Which states survive when the cell changes?

Model a CoFeB/MgO free layer on β-W as one macrospin m, a unit vector. The film normal is z, and the spin polarisation is y. There is no applied field and no field-like torque. With γ > 0,

dm/dt = −γHk m_z m×z − γH_DL m×(m×y) + α m×dm/dt.

Positive H_DL pulls m towards +y. Take H_DL proportional to current, and let h = H_DL/Hk. The damping is set to α = 0.01, and μ₀Hk = 400 mT is assumed.

**Find the states**

Where can m rest when h > 0? Setting dm/dt = 0 gives

m_y(m_z + h m_x) = 0
m_x m_z + h(1 − m_y²) = 0
h m_y m_z = 0

Either m = ±y, or m_y = 0 and m_x m_z = −h. The second case contains an up state (−sin θ, 0, cos θ) and a down state (sin θ, 0, −cos θ), with sin 2θ = 2h.

Predict: which state needs a minimum drive, and which has a maximum?

Use the scaled time τ = γHk·time/(1 + α²), with a prime for d/dτ. Near +y, to first order,

m_x′ = −h m_x − (1 + αh) m_z
m_z′ = αh m_x + (α − h) m_z

The trace is α − 2h and the determinant is h²(1 + α²). Linear stability needs a negative trace and a positive determinant, so +y is stable for h > α/2. At −y the trace is α + 2h, so that state is unstable.

Near the up state, let u be the change in θ and v = m_y:

u′ = −α cos 2θ u + cos²θ v
v′ = −cos 2θ u − α cos²θ v

The trace is −α(cos 2θ + cos²θ) and the determinant is (1 + α²) cos 2θ cos²θ. The state is stable for 0 < θ < π/4. A half-turn about y gives the same result for the down state. Since 2h = sin 2θ, these states end at h = 1/2.

For 0 < α < 1, both kinds are therefore stable when

αHk/2 < H_DL < Hk/2.

Here the edges are μ₀H_DL = 2 mT and 200 mT.

**Change 1: double the damping**

Hold μ₀H_DL at 3 mT. Which edge moves, and what is lost?

Reason: α enters the lower edge but not the upper one. More damping raises the minimum drive for +y.

Calculate: the lower edge rises from 2 to 4 mT, passing the drive. The pinned state loses stability; the tilted states keep theirs.

**Change 2: halve the anisotropy field**

Restore α and hold μ₀H_DL at 150 mT. What happens now?

Reason: both edges are proportional to Hk, so both halve. The danger is to the tilted states, whose upper edge comes down towards the drive.

Calculate: the edges become 1 mT and 100 mT. The drive lies above both, so the tilted states no longer exist and +y is the one stable equilibrium.

The upper edge falls below the 150 mT drive once μ₀Hk drops under 300 mT, whereas doubling the damping raises only the lower edge, which at μ₀Hk = 400 mT carries it past the 3 mT drive. Both edges are plotted against μ₀Hk, with α held at 0.01 or 0.02, and the horizontal lines mark the two fixed drives.

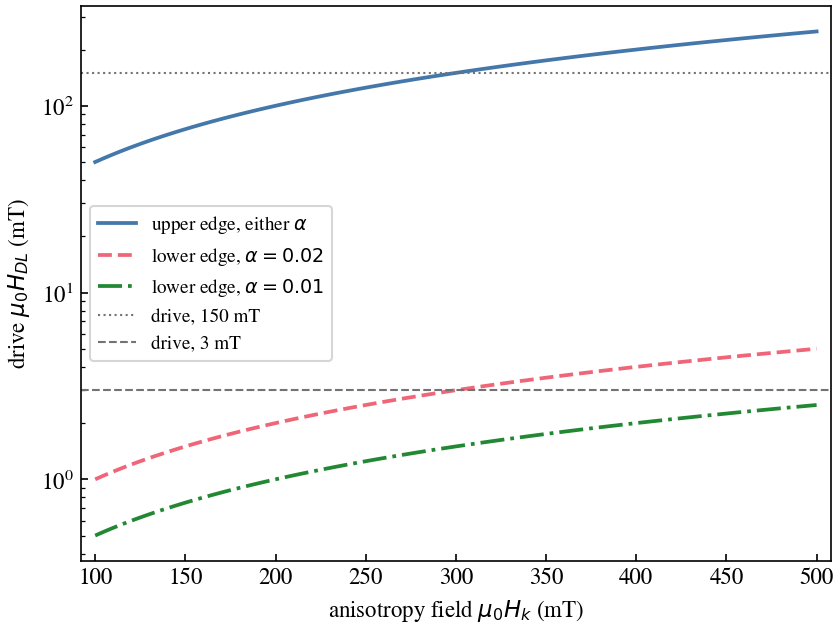

**Change 3: reverse the current**

Restore Hk and change μ₀H_DL from 150 mT to −150 mT. Does the window shrink?

Reason: a half-turn about z leaves the anisotropy unchanged but reverses y. The edges keep their magnitudes, the pinned state moves to −y, and the up state tilts the opposite way.

Calculate: θ = ½ arcsin(2|h|) = 24.3°. For the up state, m_x changes from −0.411 to +0.411, a shift of +0.823, while m_z stays at 0.911.